\section*{Comments on the phase-space propagator of a free Brownian particle}

\paragraph{The statement and its premises.}
A particle of mass $m$ moves along $x$ in a medium of temperature $T$. Its velocity is damped at the constant rate $g>0$, and no other mean force acts along $x$. With $\theta=k_BT/m$, the premises are as follows.

(a) The motion obeys
\begin{equation}
dx=v\,dt,\qquad dv=-g\,v\,dt+b\,dW, \label{sde}
\end{equation}
where $b>0$ is constant and $W$ is a Wiener process: $W(0)=0$, and its increments over disjoint intervals are independent Gaussian variables with mean zero and variance equal to the length of the interval.

(b) The Maxwell distribution of $v$, Gaussian with mean zero and variance $\theta$, is stationary.

(c) At $t=0$ the values $x_0$ and $v_0$ are given numbers.

Write $E=e^{-gt}$. The claim is that $(x,v)$ at time $t>0$ is jointly Gaussian with means
\begin{equation}
\mu_x=x_0+\frac{v_0}{g}(1-E),\qquad \mu_v=v_0E, \label{means}
\end{equation}
and covariances
\begin{equation}
\begin{aligned}
S_{vv}&=\theta\,(1-E^2),\\
S_{xv}&=\frac{\theta}{g}(1-E)^2,\\
S_{xx}&=\frac{\theta}{g^2}\left(2gt-3+4E-E^2\right).
\end{aligned}\label{cov}
\end{equation}
Angle brackets denote the average over $W$ at fixed $x_0,v_0$, unless another average is named. Each comment below takes up one phrase of the claim or one step towards it.

\paragraph{1. ``Solve for the velocity.''}
Multiply the second equation of \eqref{sde} by $e^{gt}$. The factor $e^{gt}$ is a smooth function without randomness, so the ordinary product rule holds and no It\^o correction appears:
\begin{equation}
d\!\left(e^{gt}v\right)=g\,e^{gt}v\,dt+e^{gt}dv=b\,e^{gt}dW .
\end{equation}
Integration from $0$ to $t$ and division by $e^{gt}$ give
\begin{equation}
v(t)=v_0E+b\int_0^t e^{-g(t-s)}\,dW(s). \label{v}
\end{equation}
The integrand is a fixed function of $s$. The It\^o and Stratonovich readings of the integral therefore coincide.

\paragraph{2. ``Integrate once more for the position.''}
Putting \eqref{v} into $dx=v\,dt$ produces a double integral whose order must then be exchanged. This can be avoided. Integrate the second equation of \eqref{sde} as it stands, using $\int_0^t v\,ds=x(t)-x_0$:
\begin{equation}
v(t)-v_0=-g\,[x(t)-x_0]+b\,W(t).
\end{equation}
Solve for $x(t)$, write $W(t)=\int_0^t dW(s)$, and insert \eqref{v}:
\begin{equation}
x(t)=x_0+\frac{v_0}{g}(1-E)+\frac{b}{g}\int_0^t\left[1-e^{-g(t-s)}\right]dW(s). \label{x}
\end{equation}
The bracket divided by $g$ is the distance travelled by time $t$ per unit of velocity received at time $s$. The same increments $dW(s)$ drive both \eqref{v} and \eqref{x}, which is why the two variables are correlated.

\paragraph{3. ``The average of two noise integrals.''}
For a continuous function $f$ on $[0,t]$ let
\begin{equation}
I_f=\int_0^t f(s)\,dW(s)
\end{equation}
be the mean-square limit of the sums $\sum_i f(s_i)\,\Delta W_i$ as the partition is refined. Each sum has mean zero, hence so has $I_f$. For two such functions the sums give
\begin{equation}
\sum_{i,j}f(s_i)h(s_j)\langle\Delta W_i\Delta W_j\rangle=\sum_i f(s_i)h(s_i)\,\Delta s_i ,
\end{equation}
because distinct increments are independent with mean zero, while $\langle\Delta W_i^2\rangle=\Delta s_i$. In the limit,
\begin{equation}
\langle I_fI_h\rangle=\int_0^t f(s)h(s)\,ds. \label{iso}
\end{equation}
Since both noise integrals have mean zero, the means \eqref{means} can be read off from \eqref{v} and \eqref{x}.

\paragraph{4. ``The pair is Gaussian.''}
What has to be shown is a property of the joint distribution, so both variables are treated together. Let
\begin{equation}
\varphi_v(s)=b\,e^{-g(t-s)},\qquad \varphi_x(s)=\frac{b}{g}\left[1-e^{-g(t-s)}\right].
\end{equation}
For any real $p$ and $q$,
\begin{equation}
p\,x+q\,v=p\,\mu_x+q\,\mu_v+I_f,\qquad f=p\,\varphi_x+q\,\varphi_v .
\end{equation}
Every partition sum for $I_f$ is a sum of independent Gaussian variables and is thus Gaussian. Its characteristic function contains the variance $\sum_i f(s_i)^2\Delta s_i$, which tends to $\int_0^t f^2ds$. Hence $I_f$ is Gaussian with that variance, and
\begin{equation}
\Phi(p,q,t)=\left\langle e^{ipx+iqv}\right\rangle
=e^{ip\mu_x+iq\mu_v-\frac12\left(p^2S_{xx}+2pqS_{xv}+q^2S_{vv}\right)} , \label{char}
\end{equation}
where the coefficients $S$ are the integrals of $\varphi_x^2$, $\varphi_x\varphi_v$ and $\varphi_v^2$. The characteristic function for all $p,q$ determines the joint distribution, and \eqref{char} is that of a two-dimensional Gaussian.

\paragraph{5. ``The noise strength follows from equipartition.''}
Put $u=t-s$. Equation \eqref{iso} gives
\begin{equation}
S_{vv}=b^2\int_0^t e^{-2gu}\,du=\frac{b^2}{2g}(1-E^2).
\end{equation}
To use premise (b), let $v_0$ for the moment be random, independent of $W$, and Maxwell distributed. Then $v(t)$ in \eqref{v} is a sum of two independent Gaussian variables with mean zero, and its variance is
\begin{equation}
\theta E^2+\frac{b^2}{2g}(1-E^2).
\end{equation}
This equals $\theta$ at every $t>0$ if and only if
\begin{equation}
b^2=2g\theta=\frac{2gk_BT}{m}. \label{fdt}
\end{equation}
The constant $b$ belongs to the medium and the particle, not to the initial state. Relation \eqref{fdt} therefore also holds when $v_0$ is a given number, although the velocity is then not in equilibrium. The first line of \eqref{cov} follows.

\paragraph{6. ``A short calculation gives the other two.''}
With \eqref{fdt}, the mixed integral is
\begin{equation}
\begin{aligned}
S_{xv}&=2\theta\int_0^t\left(1-e^{-gu}\right)e^{-gu}\,du\\
&=2\theta\left[\frac{1-E}{g}-\frac{1-E^2}{2g}\right]\\
&=\frac{\theta}{g}(1-E)\left[2-(1+E)\right]=\frac{\theta}{g}(1-E)^2 .
\end{aligned}
\end{equation}
For the position, expand the square before integrating:
\begin{equation}
\begin{aligned}
S_{xx}&=\frac{2\theta}{g}\int_0^t\left(1-e^{-gu}\right)^2du\\
&=\frac{2\theta}{g}\left[t-\frac{2(1-E)}{g}+\frac{1-E^2}{2g}\right]\\
&=\frac{\theta}{g^2}\left(2gt-3+4E-E^2\right).
\end{aligned}\label{sxx}
\end{equation}
In the last line the constants $-4$ and $+1$ combine to $-3$. This completes the proof of \eqref{cov}.

\paragraph{7. ``Hence the propagator.''}
A Gaussian has a density in the plane if its covariance matrix is invertible. Let $\Delta=S_{xx}S_{vv}-S_{xv}^2$. Insert \eqref{cov} and take out one factor $1-E$:
\begin{equation}
\Delta=\frac{\theta^2}{g^2}(1-E)\left[(1+E)(2gt-3+4E-E^2)-(1-E)^3\right].
\end{equation}
The terms without $t$ in the square bracket are
\begin{equation}
(-3+E+3E^2-E^3)-(1-3E+3E^2-E^3)=-4(1-E),
\end{equation}
so that
\begin{equation}
\Delta=\frac{2\theta^2}{g^2}(1-E)\left[gt(1+E)-2(1-E)\right]. \label{det}
\end{equation}
The sign follows from \eqref{iso} and the Cauchy--Schwarz inequality: $\Delta\ge0$, with equality only if $\varphi_x$ and $\varphi_v$ are proportional on $[0,t]$. They are not, since $\varphi_x$ vanishes at $s=t$ and $\varphi_v$ does not, while $\varphi_x$ is not zero throughout. Hence $\Delta>0$ for every $t>0$. With the deviations $X=x-\mu_x$ and $V=v-\mu_v$, the inverse covariance matrix gives
\begin{equation}
P(x,v,t\,|\,x_0,v_0)=\frac{1}{2\pi\sqrt{\Delta}}
\exp\!\left[-\frac{S_{vv}X^2-2S_{xv}XV+S_{xx}V^2}{2\Delta}\right]. \label{P}
\end{equation}
Note the exchange of places: $S_{vv}$ multiplies $X^2$, and $S_{xx}$ multiplies $V^2$.

\paragraph{8. ``It solves the Fokker--Planck equation.''}
The equation belonging to \eqref{sde} and \eqref{fdt} is
\begin{equation}
\frac{\partial P}{\partial t}=-v\frac{\partial P}{\partial x}
+g\frac{\partial}{\partial v}(vP)+g\theta\frac{\partial^2P}{\partial v^2}. \label{fp}
\end{equation}
Substituting \eqref{P} directly is long. Multiply \eqref{fp} by $e^{ipx+iqv}$ instead and integrate over the plane. Integration by parts has no boundary terms, because the Gaussian and its derivatives vanish at infinity. A factor $v$ becomes $-i\,\partial/\partial q$, and the result is
\begin{equation}
\frac{\partial\Phi}{\partial t}=(p-gq)\frac{\partial\Phi}{\partial q}-g\theta q^2\Phi. \label{fpchar}
\end{equation}
Insert \eqref{char} and compare the coefficients of $p$, $q$, $p^2$, $pq$ and $q^2$:
\begin{equation}
\begin{aligned}
\dot\mu_x&=\mu_v, & \dot\mu_v&=-g\mu_v,\\
\dot S_{xx}&=2S_{xv}, & \dot S_{xv}&=S_{vv}-gS_{xv},\\
\dot S_{vv}&=-2gS_{vv}+2g\theta .
\end{aligned}\label{odes}
\end{equation}
Differentiation of \eqref{means} and \eqref{cov}, with $\dot E=-gE$, confirms all five. For example, both sides of the equation for $S_{xv}$ equal $2\theta E(1-E)$. As $t\to0$ all covariances vanish and $\Phi\to e^{ipx_0+iqv_0}$, so $P$ starts as $\delta(x-x_0)\,\delta(v-v_0)$.

\paragraph{9. ``Propagators compose.''}
Restart the motion at time $t$ and follow it for a further time $s$. Equations \eqref{v} and \eqref{x} then read, in matrix form,
\begin{equation}
\begin{pmatrix}x\\v\end{pmatrix}_{t+s}=M(s)\begin{pmatrix}x\\v\end{pmatrix}_{t}+\text{noise},\qquad
M(s)=\begin{pmatrix}1&(1-e^{-gs})/g\\0&e^{-gs}\end{pmatrix}.
\end{equation}
The noise term uses increments of $W$ after time $t$, which are independent of the state at $t$. Covariances of independent terms add, and thus
\begin{equation}
S(t+s)=M(s)\,S(t)\,M(s)^{\mathsf T}+S(s). \label{ck}
\end{equation}
The off-diagonal element of $S(t)$ is needed here. The upper left element of \eqref{ck} contains $2S_{xv}(t)(1-e^{-gs})/g$, and the position variance after $t+s$ would come out too small without it.

\paragraph{10. ``Initially the position variance grows as $t^3$.''}
In the last line of \eqref{sxx} the terms of order $1$, $t$ and $t^2$ cancel. The integral in its first line shows the leading term without cancellation. For $y>0$,
\begin{equation}
y-\tfrac12y^2<1-e^{-y}<y .
\end{equation}
The upper bound gives $(1-e^{-y})^2<y^2$. The lower bound gives $(1-e^{-y})^2>y^2-y^3$: for $y<1$ one may square it and drop the positive term $y^4/4$, and for $y\ge1$ the right-hand side is not positive. With $y=gu$, integration over $u$ yields
\begin{equation}
\frac{2}{3}\theta g t^3\left(1-\frac34gt\right)<S_{xx}<\frac23\theta g t^3 . \label{bounds}
\end{equation}
Therefore $S_{xx}\to\frac23(k_BT/m)\,g\,t^3$ in the sense that the ratio tends to one as $gt\to0$. In the same limit $S_{vv}$ starts as $2\theta gt$ and $S_{xv}$ as $\theta gt^2$, so the squared correlation coefficient is
\begin{equation}
\frac{S_{xv}^2}{S_{xx}S_{vv}}\to\frac{1}{\frac23\cdot2}=\frac34 . \label{rho}
\end{equation}
The correlation coefficient tends to $\sqrt3/2$, not to zero, although all three covariances vanish.

\paragraph{11. ``But the mean square displacement starts as $t^2$.''}
The two powers belong to two different averages. If $v_0$ is not given but drawn from the Maxwell distribution, the spread of $\mu_x$ adds to $S_{xx}$:
\begin{equation}
\begin{aligned}
\langle(x-x_0)^2\rangle_{\rm M}&=S_{xx}+\frac{\theta}{g^2}(1-E)^2\\
&=\frac{2\theta}{g^2}\left(gt-1+E\right). \label{msd}
\end{aligned}
\end{equation}
This starts as $\theta t^2$, the spread of straight flights with thermal velocities. At long times $S_{xx}$ and \eqref{msd} share the leading term $2(\theta/g)t$, since their difference stays below $\theta/g^2$. Both give the diffusion coefficient $D=\theta/g=k_BT/(mg)$.

The curves for given and for thermal $v_0$ lie far apart at small $gt$, where the one for given $v_0$ is lower and steeper, and they merge at large $gt$ along the diffusion law $2(\theta/g)t$. Plotted against $gt$ are the position variance $S_{xx}$ and the mean square displacement \eqref{msd}, both in units of $\theta/g^2$, so that no other parameter remains.

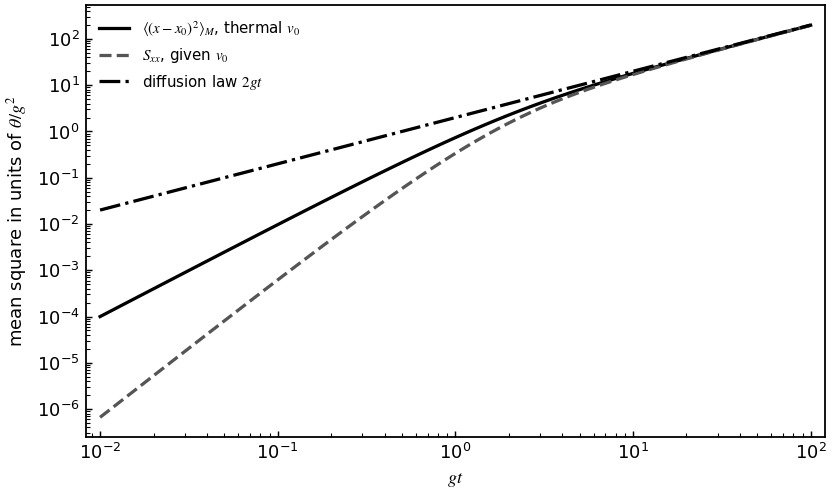

\paragraph{12. ``A position reading sharpens the velocity.''}
Completing the square in \eqref{P} gives
\begin{equation}
\frac{S_{vv}X^2-2S_{xv}XV+S_{xx}V^2}{\Delta}
=\frac{X^2}{S_{xx}}+\frac{S_{xx}}{\Delta}\left(V-\frac{S_{xv}}{S_{xx}}X\right)^2 .
\end{equation}
Given the final position, the velocity is thus Gaussian with mean $\mu_v+(S_{xv}/S_{xx})X$ and variance
\begin{equation}
\frac{\Delta}{S_{xx}}=S_{vv}\left(1-\frac{S_{xv}^2}{S_{xx}S_{vv}}\right). \label{cond}
\end{equation}
By \eqref{rho}, as $gt\to0$ this variance tends to one quarter of $S_{vv}$, and the standard deviation to one half.

\paragraph{13. ``The damping rate is set by the gas pressure.''}
Consider a sphere of radius $R$ and density $\rho$ in a dilute gas of pressure $p_g$ and molecular mass $m_g\ll m$. The model takes specular reflection, a molecular mean free path much longer than $R$, and a sphere much slower than the molecules. A molecule with impact parameter $\beta$ is deflected by an angle $\chi$ with $\cos\chi=2\beta^2/R^2-1$. The cross-section for momentum transfer is then
\begin{equation}
\int_0^R2\pi\beta\,(1-\cos\chi)\,d\beta=\pi R^2 .
\end{equation}
In the frame of the sphere the gas drifts with velocity $-v$. To first order in $v$ its Maxwell distribution is multiplied by $1-m_gvc_x/(k_BT)$, where $\mathbf c$ is the molecular velocity. With number density $n=p_g/(k_BT)$, the mean force is
\begin{equation}
F=n\,m_g\,\pi R^2\langle c\,c_x\rangle
=-n\,m_g\,\pi R^2\,\frac{m_gv}{k_BT}\,\frac{\langle c^3\rangle_0}{3},
\end{equation}
where the subscript $0$ marks the gas at rest. There $\langle c^3\rangle_0=4(k_BT/m_g)\,\bar c$, with the mean speed $\bar c=\sqrt{8k_BT/(\pi m_g)}$. Setting $F=-mgv$ and $m=\frac43\pi R^3\rho$ gives
\begin{equation}
g=\frac{p_g\,m_g\,\bar c}{k_BT\,\rho R}. \label{g}
\end{equation}

\paragraph{14. Illustration: a silica nanosphere released in nitrogen.}
A model silica sphere is released from an optical trap into nitrogen process gas at 0.1 Pa and 300 K. Its assumed radius is 75 nm and its assumed density 2000 kg/m$^3$. The molecular mass is 28 amu. The trap light is switched off at $t=0$, the sphere is taken as uncharged, and $x$ is horizontal, so that gravity has no component along it. At release $x_0=0$ and $v_0=$ 20 mm/s are given, and the free flight lasts 1 ms.

The mean molecular speed is 476 m/s, and \eqref{g} gives $g=$ 3.56 s$^{-1}$. The product $gt$ is 0.356 per cent, and the thermal velocity $\sqrt\theta$ is 34.2 mm/s. Equations \eqref{means} and \eqref{cov} then give for the end of the flight:

\begin{center}
\begin{tabular}{ll}
mean position $\mu_x$ & 20.0 $\mu$m\\
mean velocity $\mu_v$ & 19.9 mm/s\\
position spread $\sqrt{S_{xx}}$ & 1.67 $\mu$m\\
velocity spread $\sqrt{S_{vv}}$ & 2.89 mm/s\\
correlation coefficient & 0.866
\end{tabular}
\end{center}

The bounds \eqref{bounds} place $S_{xx}$ below the cubic law by less than 0.267 per cent. Had the release velocity been unknown and thermal, \eqref{msd} would give a position spread of 34.2 $\mu$m, more than ten times as large. A sharp position reading at the end of the flight reduces the velocity spread, by \eqref{cond}, to 1.44 mm/s.